# Keep the wafer with double steps

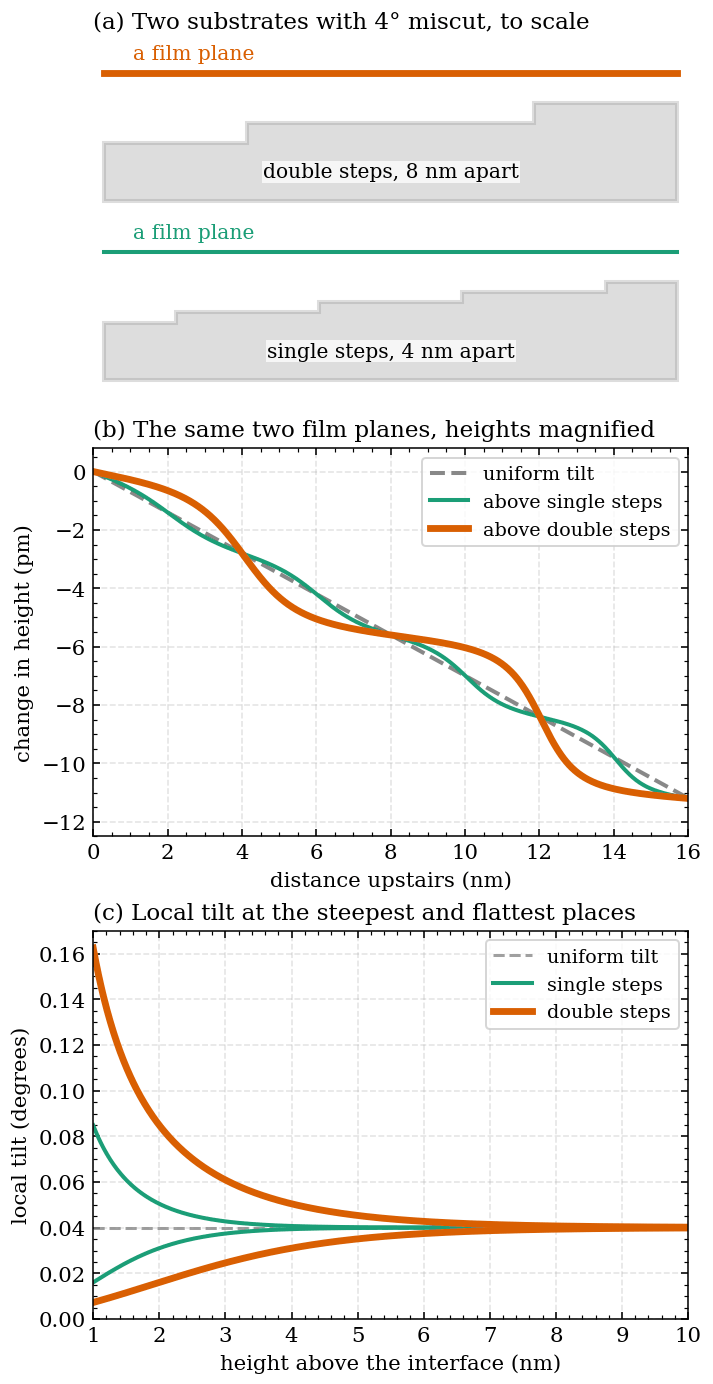

Hi Nomvula,

Keep the wafer. Many people expect double steps to double the film's tilt, but at the same 4° miscut the mean tilt doesn't change.

In panel (b), follow both solid curves from 0 to 8 nm. Orange makes one large drop, teal two small ones, and they meet again. Going upstairs, each step replaces film layers beneath the plane with thinner substrate layers, so the plane sinks. A double step replaces twice as many, but comes half as often.

To get the tilt, read the total drop at the right edge and divide by 16,000 pm. You should find about 0.0007 rad, or 0.04°, for either wafer.

Bunching does change how far up the planes stay wavy. In panel (c), find the height where both orange branches come within 0.005° of the dashed line. The teal pair gets there at half that height. Put any layer that needs straight planes above the orange value, and not right under the film's surface, where surface steps bend the planes too.

The curves come from an elastic model with evenly spaced steps and a film whose strained spacing is 1% larger than the substrate's. They hold while the film has no misfit dislocations, which can add tilt of their own.

Best,
Mateus